# Parentage sums for $U^k$ and $V^{k1}$: the two $J=2$ states of $5p^4$

**Problem.** Model the $5p^4$ shell of tellurium by four electrons in six spin-orbitals with a common radial function. The Hamiltonian is $H=H_C+\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$, where $H_C$ is the Coulomb repulsion. Derive the parentage formulas for $l^n$, test them on the determinants with $M_J=2$, and find the spin-orbit mixing.

**Conventions.** Take $\hbar=1$, Condon–Shortley phases, $[x]=2x+1$ and

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\Vert T^k\Vert j'\rangle .$$

Then $\langle j\Vert\mathbf j\Vert j\rangle=\sqrt{j(j+1)(2j+1)}$, so $\langle s\Vert\mathbf s\Vert s\rangle=\sqrt{3/2}$. With $\langle l\Vert u^k\Vert l\rangle=1$, define

$$U^k_q=\sum_i u^k_q(i),\qquad V^{k1}_{qr}=\sum_i u^k_q(i)\,s_r(i).$$

$U^k$ is reduced in orbital space. $V^{k1}$ is reduced in orbital and spin space, with a phase and a 3j symbol for each.

## (a) General statement

Write $|\alpha\rangle$ for the antisymmetric term $|l^n\alpha SL\rangle$. Expand it in the terms $p$ of $l^{n-1}$, coupling the parent first and electron $n$ second:

$$|\alpha\rangle=\sum_p c_{\alpha p}\,|(p,l)SL\rangle,\qquad c_{\alpha p}=(p|\}\alpha)=(\alpha\{|p)\ \text{real}.$$

By antisymmetry all electrons contribute equally, so each operator may be replaced by $n$ times its part for electron $n$. This part leaves the parent unchanged, and orthogonality of the parents leaves a single sum. The recoupling theorem for a tensor acting on the second member of a coupled pair gives

$$\langle\alpha\Vert U^k\Vert\alpha'\rangle=\delta_{SS'}\,n\sum_p c_{\alpha p}c_{\alpha'p}X_p,\qquad 
\langle\alpha\Vert V^{k1}\Vert\alpha'\rangle=n\sum_p c_{\alpha p}c_{\alpha'p}X_pY_p,\tag{1}$$

$$X_p=(-1)^{L_p+l+L+k}\sqrt{[L][L']}\begin{Bmatrix}l&L&L_p\\L'&l&k\end{Bmatrix},$$

$$Y_p=(-1)^{S_p+\frac12+S+1}\sqrt{\tfrac32[S][S']}\begin{Bmatrix}\frac12&S&S_p\\S'&\frac12&1\end{Bmatrix}.$$

Since $u^1=\mathbf l/\sqrt{l(l+1)(2l+1)}$, we have $U^1=\mathbf L/\sqrt{l(l+1)(2l+1)}$. The sum for $k=1$ must therefore give

$$\langle\alpha\Vert U^1\Vert\alpha\rangle=\sqrt{\frac{L(L+1)(2L+1)}{l(l+1)(2l+1)}}.\tag{2}$$

## (b) Direct solution with two determinants

Label the spin-orbitals $m^\pm$, with $\bar1=-1$. For $M_J=2$ the two empty ones must have total projection $-2$. They are $\bar1^-$ and either $0^-$ or $\bar1^+$, which gives the normalised determinants

$$A=|1^+1^-0^+\bar1^+|,\qquad B=|1^+1^-0^+0^-|.$$

Both are annihilated by $L_+$ and $S_+$. Hence $A$ is ${}^3P_2$ with $M_L=M_S=1$, and $B$ is ${}^1D_2$ with $M_L=2$, $M_S=0$.

Diagonal elements are sums over the occupied spin-orbitals, with $u^1_0=m/\sqrt6$ and $u^2_0=(3m^2-2)/\sqrt{30}$. The determinants differ in their last spin-orbital, so

$$\langle B|V^{11}_{1,-1}|A\rangle=\Big\langle0^-\Big|-\frac{l_+s_-}{2\sqrt6}\Big|\bar1^+\Big\rangle=-\frac1{\sqrt{12}}.$$

Dividing by the Wigner–Eckart factors gives the reduced elements.

| Bra, operator, ket | Value | Factor | Reduced element |
|---|---|---|---|
| $A,\ U^1_0,\ A$ | $1/\sqrt6$ | $1/\sqrt6$ | $1$ |
| $B,\ U^1_0,\ B$ | $2/\sqrt6$ | $2/\sqrt{30}$ | $\sqrt5$ |
| $A,\ U^2_0,\ A$ | $1/\sqrt{30}$ | $1/\sqrt{30}$ | $1$ |
| $B,\ U^2_0,\ B$ | $-2/\sqrt{30}$ | $\sqrt{2/35}$ | $-\sqrt{21}/3$ |
| $A,\ V^{11}_{00},\ A$ | $-1/(2\sqrt6)$ | $1/6$ | $-\sqrt6/2$ |
| $B,\ V^{11}_{1,-1},\ A$ | $-1/\sqrt{12}$ | $1/\sqrt{15}$ | $-\sqrt5/2$ |

## (c) Parentage coefficients

The $p^3$ states annihilated by $L_+$ and $S_+$ are, with phases fixed here,

$${}^4S=|1^+0^+\bar1^+|,\qquad {}^2P=\frac{|1^+1^-\bar1^+|+|1^+0^+0^-|}{\sqrt2},\qquad {}^2D=|1^+1^-0^+|.$$

Expand $A$ and $B$ along electron 4:

$$|abcd|=\tfrac12\big(|abc|\,d-|abd|\,c+|acd|\,b-|bcd|\,a\big).$$

The amplitude of a parent state times a spin-orbital equals $c_{\alpha p}$ times an orbital and a spin Clebsch–Gordan (CG) coefficient.

| Term | Parent, electron 4 | Amplitude | CG product | $c_{\alpha p}$ |
|---|---|---|---|---|
| ${}^3P$ | ${}^4S,\ 1^-$ | $1/2$ | $\sqrt3/2$ | $1/\sqrt3$ |
| ${}^3P$ | ${}^2P,\ 0^+$ | $-1/\sqrt8$ | $1/\sqrt2$ | $-1/2$ |
| ${}^3P$ | ${}^2D,\ \bar1^+$ | $1/2$ | $\sqrt{3/5}$ | $\sqrt{5/12}$ |
| ${}^1D$ | ${}^2P,\ 1^-$ | $1/\sqrt8$ | $1/\sqrt2$ | $1/2$ |
| ${}^1D$ | ${}^2D,\ 0^-$ | $1/2$ | $1/\sqrt3$ | $\sqrt3/2$ |

The quartet is not a parent of the singlet, because spins $3/2$ and $1/2$ cannot couple to zero. For each term the squared coefficients sum to 1.

## (d) Comparison

Put $n=4$ and $l=1$ in (1). For $\langle{}^1D\Vert V^{11}\Vert{}^3P\rangle$, the parents ${}^2P$ and ${}^2D$ have $X_p=-\sqrt{15}/6$ and $-\sqrt3/2$, and both have $Y_p=\sqrt3/2$. This yields the last row below; the others follow in the same way.

| Element | From ${}^4S$ | From ${}^2P$ | From ${}^2D$ | Sum | Part (b) |
|---|---|---|---|---|---|
| $\langle{}^3P\Vert U^1\Vert{}^3P\rangle$ | $4/3$ | $1/2$ | $-5/6$ | 1 | 1 |
| $\langle{}^1D\Vert U^1\Vert{}^1D\rangle$ | $0$ | $\sqrt5/2$ | $\sqrt5/2$ | 2.24 | 2.24 |
| $\langle{}^3P\Vert U^2\Vert{}^3P\rangle$ | $4/3$ | $-1/2$ | $1/6$ | 1 | 1 |
| $\langle{}^1D\Vert U^2\Vert{}^1D\rangle$ | $0$ | $\sqrt{21}/6$ | $-\sqrt{21}/2$ | −1.53 | −1.53 |
| $\langle{}^3P\Vert V^{11}\Vert{}^3P\rangle$ | $-\sqrt6/3$ | $\sqrt6/4$ | $-5\sqrt6/12$ | −1.22 | −1.22 |
| $\langle{}^1D\Vert V^{11}\Vert{}^3P\rangle$ | $0$ | $\sqrt5/4$ | $-3\sqrt5/4$ | −1.12 | −1.12 |

All six sums equal the determinant results, and the first two satisfy (2).

## (e) Spin-orbit mixing

With $L$ coupled before $S$, the theorem for a scalar product of tensors gives

$$\Big\langle\alpha J\Big|\sum_i\mathbf l_i\cdot\mathbf s_i\Big|\alpha'J\Big\rangle=(-1)^{L'+S+J}\sqrt{l(l+1)(2l+1)}\begin{Bmatrix}J&S&L\\1&L'&S'\end{Bmatrix}\langle\alpha\Vert V^{11}\Vert\alpha'\rangle .$$

For $J=2$ the 6j symbol is $1/6$ for ${}^3P$–${}^3P$ and $1/\sqrt{15}$ for ${}^1D$–${}^3P$, giving $-1/2$ and $1/\sqrt2$. It vanishes between singlets. The determinants give the same values: $\sum mm_s=-1/2$ in $A$, $\sum mm_s=0$ in $B$, and $\langle0^-|\tfrac12l_+s_-|\bar1^+\rangle=1/\sqrt2$.

$H$ conserves $M_J$, so the pair $(A,B)$ is closed under it. $H_C$ commutes with $\mathbf L$ and $\mathbf S$ and is diagonal in this pair. Put its ${}^3P$ energy at zero and its ${}^1D$ energy at $\Delta$, and take $\Delta\ge0$, $\zeta>0$:

$$H=\begin{pmatrix}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&\Delta\end{pmatrix},\qquad E_\pm=\frac{2\Delta-\zeta\pm W}{4},\qquad W=\sqrt{(2\Delta+\zeta)^2+8\zeta^2}.$$

The lower state is $\cos\theta\,A-\sin\theta\,B$, with $0<\theta<\pi/4$ and

$$\tan2\theta=\frac{2\sqrt2\,\zeta}{2\Delta+\zeta},\qquad \sin^2\theta=\frac12\Big(1-\frac{2\Delta+\zeta}{W}\Big).$$

At $\Delta=0$ the roots are $-\zeta$ and $\zeta/2$. These are the energies of $p_{1/2}^2p_{3/2}^2$ and $p_{1/2}p_{3/2}^3$, built from the one-electron values $-\zeta$ for $j=1/2$ and $\zeta/2$ for $j=3/2$.

For the assumed parameters $\zeta$ = 0.5 eV and $\Delta$ = 1.0 eV, the model has the off-diagonal element 0.354 eV and the levels $E_-$ = −0.343 eV and $E_+$ = 1.09 eV. Mixing lowers the ${}^3P_2$ level by 0.0931 eV from $-\zeta/2$ and gives it a ${}^1D_2$ weight of **6.48 %**.

The energies $E_\pm$ of the two $J=2$ levels are plotted against $\zeta$ at fixed $\Delta$ = 1.0 eV, together with the diagonal elements $\Delta$ and $-\zeta/2$; the vertical line marks the assumed $\zeta$ = 0.5 eV. For $\zeta\ll\Delta$ the levels follow these unmixed ${}^1D_2$ and ${}^3P_2$ energies. As $\zeta$ grows, the off-diagonal element $\zeta/\sqrt2$ pushes them apart by equal and opposite amounts, and their slopes tend to the values $1/2$ and $-1$ of $p_{1/2}p_{3/2}^3$ and $p_{1/2}^2p_{3/2}^2$.

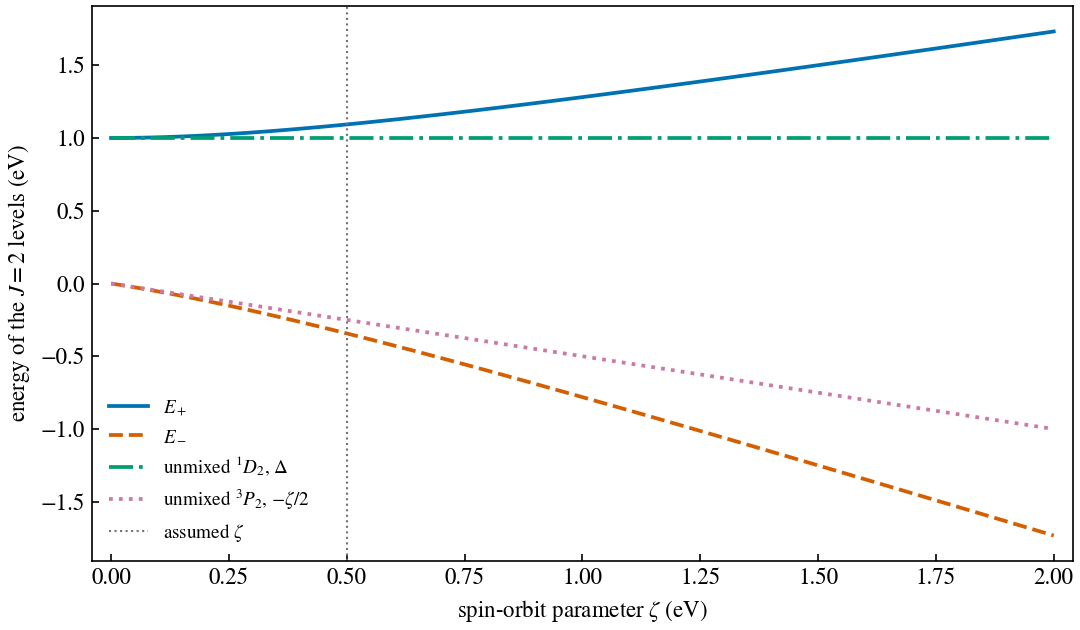

